# Resonant SWAP by modulated exchange: predicting the response

Two electron spins sit in neighbouring silicon dots, and a micromagnet makes their Zeeman energies differ by $D>0$. A barrier gate modulates their exchange energy as

$$J(t)=J_0+J_1\cos\omega t .$$

We take $J(t)\ge 0$ as a premise, so $J_0\ge J_1>0$. The starting point, called A, is unipolar modulation with $J_0=J_1=J_*$: the exchange swings between zero and $2J_*$. The model pair has the assumed values $D/h$ = 200 MHz and $J_*/h$ = 10 MHz, where $h=2\pi\hbar$.

**Question.** Starting from A each time, find the sign and size of the effect on the gate when

1. $D$ is doubled and the pulse is retuned;
2. $D$ shifts slightly and the pulse is not retuned;
3. $J_0$ is raised at fixed $J_1$, with retuning;
4. $J_1$ is lowered at fixed $J_0$, with retuning;
5. $J_0$ and $J_1$ change by a common factor, without retuning.

Retuning means resetting both the frequency and the length of the pulse for a complete swap. At each **Predict**, write down your answer before reading on.

## The result to reason from

Each dot holds one electron in a single orbital and valley state, both local fields point along $z$, and the evolution is unitary. With dimensionless spin-1/2 operators and mean Zeeman energy $E_Z$,

$$H=\left(E_Z+\tfrac D2\right)S_{1z}+\left(E_Z-\tfrac D2\right)S_{2z}+J(t)\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right).$$

The parallel states have energies $\pm E_Z$, independent of $J$. In the antiparallel basis $(\uparrow\downarrow,\downarrow\uparrow)$, with Pauli matrices $\sigma$,

$$H_a=-\frac{J(t)}2+\frac D2\sigma_z+\frac{J(t)}2\sigma_x .$$

The static part has the splitting $W=\sqrt{D^2+J_0^2}$. With $\tan\theta=J_0/D$, its eigenstates are

$$|+\rangle=\cos\tfrac\theta2\,|{\uparrow\downarrow}\rangle+\sin\tfrac\theta2\,|{\downarrow\uparrow}\rangle,\qquad |-\rangle=-\sin\tfrac\theta2\,|{\uparrow\downarrow}\rangle+\cos\tfrac\theta2\,|{\downarrow\uparrow}\rangle .$$

We use these as the antiparallel qubit states, so populations and single-qubit $z$ rotations refer to the basis $(\uparrow\uparrow,+,-,\downarrow\downarrow)$. With Pauli matrices $\tau$ acting on $|\pm\rangle$,

$$H_a=-\frac{J(t)}2+\frac W2\tau_z+\frac{J_1}2\cos\omega t\,(\tau_x\cos\theta+\tau_z\sin\theta).$$

**Predict.** At $D=0$, a constant exchange $J_1$ would swap the spins in the time $\pi\hbar/J_1$. Does a resonant modulation of amplitude $J_1$ take the same time?

It takes about twice as long. The cosine consists of two rotating components of half the amplitude, and one of the two follows the precession. To show this, transform the state with $e^{i\omega t\tau_z/2}$, which turns $\tau_x$ into $\tau_x\cos\omega t-\tau_y\sin\omega t$. Remove $\pm E_Z$ by a common $z$ rotation as well. For $J_0,J_1\ll D$ and $|W-\hbar\omega|\ll W$, we make the rotating-wave approximation and average the drive term over one period:

$$H_{\rm rot}=-\frac{J(t)}2+\frac\delta2\tau_z+\frac g2\tau_x,\qquad \delta=W-\hbar\omega,\qquad g=\frac{J_1D}{2W}. \tag{1}$$

All results below rest on these premises. Take a rectangular pulse of length $t_p$, centred on a zero of $\cos\omega t$, so that the oscillating part of $J$ has zero area. With $R=\sqrt{g^2+\delta^2}$, the antiparallel block evolves by

$$U_a=e^{i\Phi/2}\left[\cos\frac{Rt_p}{2\hbar}-i\,\frac{\delta\tau_z+g\tau_x}{R}\sin\frac{Rt_p}{2\hbar}\right]. \tag{2}$$

The transferred population $P$ and the conditional phase $\Phi$ are

$$P=\frac{g^2}{R^2}\sin^2\frac{Rt_p}{2\hbar},\qquad \Phi=\frac1\hbar\int J\,dt=\frac{J_0t_p}{\hbar}. \tag{3}$$

Here $\Phi$ counts the pulse itself; any exchange area before or after it adds to $\Phi$. The first complete swap needs $\delta=0$ and $gt_p=\pi\hbar$. Its frequency, duration and phase are therefore

$$\hbar\omega=W,\qquad t_s=\frac{2\pi\hbar}{J_1}\frac WD,\qquad \Phi_s=2\pi\frac{J_0}{J_1}\frac WD, \tag{4}$$

with $W/D\approx1+J_0^2/(2D^2)$. In what follows, each *reasoning* uses the leading terms of these formulas, and each *calculation* uses them unexpanded.

## Which gate does the starting point make?

**Predict.** At A the populations are swapped and $\Phi_s\approx2\pi$. Is the gate a SWAP, up to single-qubit $z$ rotations?

Divide the product of the two transfer amplitudes by the product of the two diagonal amplitudes of the parallel states. Equation (2) gives

$$\chi=\frac{U_{+-}U_{-+}}{U_{\uparrow\uparrow}U_{\downarrow\downarrow}}=-Pe^{i\Phi}.$$

A $z$ rotation of either qubit, before or after the gate, multiplies numerator and denominator by the same phase, so it cannot change $\chi$. A complete swap has four nonzero amplitudes. Two $z$ rotations and a global phase set three of their phases at will, and $\chi$ fixes the fourth.

SWAP has all four amplitudes equal to 1, so $\chi=1$ and $\Phi$ must be an **odd** multiple of $\pi$. The gate iSWAP has transfer amplitudes $i$, so $\chi=-1$ and $\Phi$ is an even multiple of $\pi$.

At A, Eq. (4) gives $\omega/2\pi$ = 200.25 MHz, $t_s$ = 100.12 ns and $\Phi_s/\pi$ = 2.002. Unipolar modulation with $J_0=J_1$ thus makes an iSWAP at leading order, whatever the value of $J_*\ll D$.

## Change 1: double the Zeeman difference and retune

**Predict.** Does a stronger micromagnet gradient make the swap slower or faster, and by how much?

**Reasoning.** The resonance follows $W\approx D$, so the frequency nearly doubles. The rate is set by $J_1$, and $D$ enters it through $\cos\theta=D/W$, the fraction of the drive that is transverse to the static axis. A larger $D$ brings this fraction closer to 1, so the swap gets slightly faster. The relative excess $J_*^2/(2D^2)$ in $t_s$ falls to a quarter of its value:

$$\frac{\Delta t_s}{t_s}\approx-\frac38\frac{J_*^2}{D^2},$$

where $D$ is the original value. This predicts a change of −0.0938%. The phase $J_0t_s/\hbar$ changes by the same fraction.

**Calculation.** The frequency becomes 400.12 MHz and the time 100.03 ns, a change of −0.0936%. The phase is $\Phi_s/\pi$ = 2.001, so the gate remains close to iSWAP.

## Change 2: shift the Zeeman difference without retuning

Let $D$ change by $\Delta D$ at fixed $E_Z$, with $|\Delta D|/h$ = 1 MHz. This is 0.50% of $D$.

**Predict.** Doubling $D$ hardly changed the gate. Is this small shift harmless? Does its sign matter?

**Reasoning.** With $\omega$ fixed, the shift is a detuning $\delta\approx\Delta D$. It competes with $g\approx J_1/2$, so the relevant ratio is $x=\delta/g\approx2\Delta D/J_1$. At the old pulse length, Eq. (3) reads

$$P=\frac{\sin^2\left(\frac\pi2\sqrt{1+x^2}\right)}{1+x^2}=1-x^2+O(x^4).$$

The denominator, which describes the tilt of the rotation axis, supplies the $x^2$ term. The change in rotation angle first enters at order $x^4$. The transfer therefore drops for either sign:

$$1-P\approx\left(\frac{2\Delta D}{J_1}\right)^2 .$$

The predicted loss is 4%. The phase $\Phi=J_0t_p/\hbar$ contains no $D$ at fixed $t_p$ and stays unchanged.

**Calculation.** The loss is 3.94% for the upward shift and 3.94% for the downward shift. The transfer vanishes when the rotation angle reaches $2\pi$, at $|x|=\sqrt3$. That takes a shift of about $\sqrt3J_1/(2h)$ = 8.7 MHz: the tolerance to $\Delta D$ is set by the modulation amplitude.

How far can $D$ drift before the swap fails? The plot shows $P$ from Eq. (3) against the shift for three pulses, each tuned at $\Delta D=0$ and then left unchanged: point A, the same exchange with $D/h$ doubled to 400 MHz, and the original $D$ with $J_0/h=J_1/h$ halved to 5.0 MHz. At A the transfer falls almost symmetrically to zeros near ±8.7 MHz; doubling $D$ leaves this curve practically unchanged, whereas halving the exchange halves its width.

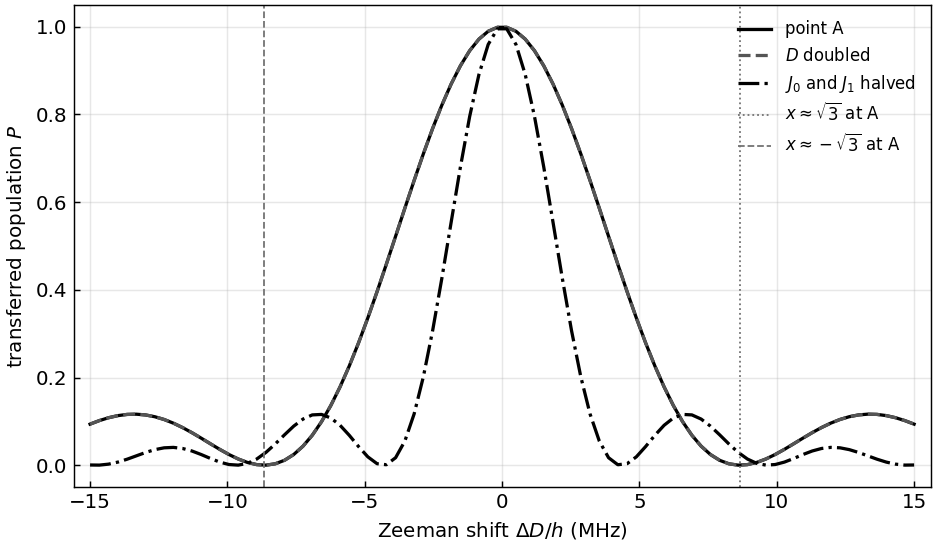

## Change 3: raise the static exchange and retune

**Predict.** Which responds most to $J_0$: the frequency, the time or the phase? What value of $J_0$ gives a true SWAP?

**Reasoning.** All three increase. The frequency and the time depend on $J_0$ through $J_0^2/D^2$, whereas the phase is proportional to $J_0$ at leading order and responds most.

The choice $\Phi_s=\pi$ would need $J_0\approx J_1/2$, which violates $J(t)\ge0$. The first allowed odd multiple is $3\pi$, at $J_0\approx\tfrac32J_*$. Then $J_0^2$ grows by $\tfrac54J_*^2$, so

$$\Delta W\approx\frac58\frac{J_*^2}{D},\qquad \frac{\Delta t_s}{t_s}\approx\frac58\frac{J_*^2}{D^2}.$$

We expect the frequency to rise by 0.312 MHz and the time by 0.156%, while the phase grows by half.

**Calculation.** Setting $\Phi_s=3\pi$ in Eq. (4) gives $J_0^2(1+J_0^2/D^2)=\tfrac94J_1^2$. The positive root of this quadratic in $J_0^2$ is

$$J_0^2=\frac{D^2}{2}\left(\sqrt{1+\frac{9J_1^2}{D^2}}-1\right).$$

Hence $J_0/h$ = 14.96 MHz. The frequency rises by 0.309 MHz and the time by 0.154%. Call this point B. It has $\chi=1$ and makes a true SWAP, up to $z$ rotations.

## Change 4: lower the modulation amplitude and retune

**Predict.** Does a weaker drive give less conditional phase or more?

**Reasoning.** It gives more. The phase accumulates at the rate $J_0/\hbar$, which is unchanged, and the swap lasts longer because $t_s\propto1/J_1$. Lowering $J_1$ to about $\tfrac23J_*$ lengthens the pulse by half and takes the phase from about $2\pi$ to $3\pi$. The resonance in Eq. (4) contains no $J_1$ and does not move.

**Calculation.** The condition $\Phi_s=3\pi$ gives $J_1=\tfrac23J_0W/D$, so $J_1/h$ = 6.67 MHz. The time is $t_s=3\pi\hbar/J_0$ = 150.0 ns, an increase of 49.8%. Call this second true SWAP point C.

**Predict.** You could instead run pulse A, stop the modulation and hold the static exchange $J_*$ until the phase reaches $3\pi$. Is that faster than C?

It takes the same time. The static Hamiltonian is diagonal in our basis, so the hold adds phase without moving population. It must last $(3\pi-\Phi_s)\hbar/J_*$ = 49.9 ns, with $\Phi_s$ taken at A. Both sequences accumulate $3\pi$ at the rate $J_*/\hbar$, so their total durations are equal.

## Change 5: scale the whole exchange waveform without retuning

Assume that $J$ depends exponentially on the barrier voltage. A voltage offset then multiplies $J_0$ and $J_1$ by a common factor $1+\epsilon$. Take $|\epsilon|$ = 0.05.

**Predict.** Which of $P$ and $\Phi$ reveals the sign of $\epsilon$?

**Reasoning.** The rotation angle becomes approximately $\pi(1+\epsilon)$, so $P\approx\cos^2(\pi\epsilon/2)$. The resonance also moves, by $\delta\approx\epsilon J_0^2/D$. By Change 2, this adds a loss $x^2\approx4\epsilon^2J_*^2/D^2$, which is of higher order in $J_*/D$ than the loss from the wrong angle. Thus

$$1-P\approx\frac{\pi^2\epsilon^2}{4},\qquad \Delta\Phi=\epsilon\,\Phi_s\approx2\pi\epsilon .$$

The population starts at a maximum and falls quadratically for either sign. The phase moves linearly and carries the sign of $\epsilon$. The predicted sizes are 0.617% and 0.314 rad.

**Calculation.** For positive $\epsilon$, the loss is 0.615% and the phase changes by 0.315 rad. For negative $\epsilon$, the loss is 0.615% and the phase changes by −0.315 rad.

## Combining the responses

To compare a population error with a phase error, define the overlap $F=|\mathrm{Tr}(U_0^\dagger U)|^2/16$ of the intended gate $U_0$ and the actual gate $U$, both in the same rotating frame. We hold $E_Z$ fixed under both disturbances, so the parallel states contribute 2 to the trace. By Eq. (2), the antiparallel block contributes $2\sqrt P\,e^{i\Delta\Phi/2}$ for rotation angles up to $2\pi$. Therefore

$$F=\frac{1+P+2\sqrt P\cos(\Delta\Phi/2)}{4},\qquad 1-F\approx\frac{1-P}{2}+\frac{\Delta\Phi^2}{16}, \tag{5}$$

where the second form holds for small errors.

**Predict.** Relative to A, how sensitive are B and C to the disturbances of Changes 2 and 5?

**Reasoning.** A Zeeman shift leaves $\Phi$ unchanged, so $1-F\approx2(\Delta D/J_1)^2$. Point B keeps $J_1$ and should match A. Point C has about two thirds of the amplitude and should lose about 9/4 times as much.

A common scale error gives $1-F\approx(\pi^2/8+\Phi_s^2/16)\,\epsilon^2$. At A this is $3\pi^2\epsilon^2/8$, of which two thirds comes from the phase. At both B and C it is $11\pi^2\epsilon^2/16$, larger by a factor 11/6.

**Calculation.** The table uses Eqs. (3), (4) and the unexpanded form of (5), with the positive $\Delta D$ and $\epsilon$ given above. Each point is compared with its own undisturbed gate.

| Quantity | A (near iSWAP) | B (SWAP) | C (SWAP) |
|---|---|---|---|
| Peak exchange $(J_0+J_1)/h$, MHz | 20.0 | 25.0 | 16.7 |
| $t_s$, ns | 100.1 | 100.3 | 150.0 |
| $\Phi_s/\pi$ | 2.002 | 3.000 | 3.000 |
| $1-F$ from $\Delta D$, % | 1.98 | 1.98 | 4.39 |
| $1-F$ from $\epsilon$, % | 0.923 | 1.69 | 1.69 |

Relative to A, the loss from the Zeeman shift changes by a factor 1.00 at B and 2.22 at C. The loss from the scale error grows by factors of 1.83 and 1.83. Of the two true SWAPs in this model, B is faster and more tolerant of a Zeeman shift, while C needs the lower peak exchange. They are almost equally sensitive to a common scale error, because both have the rotation angle $\pi$ and the conditional phase $3\pi$.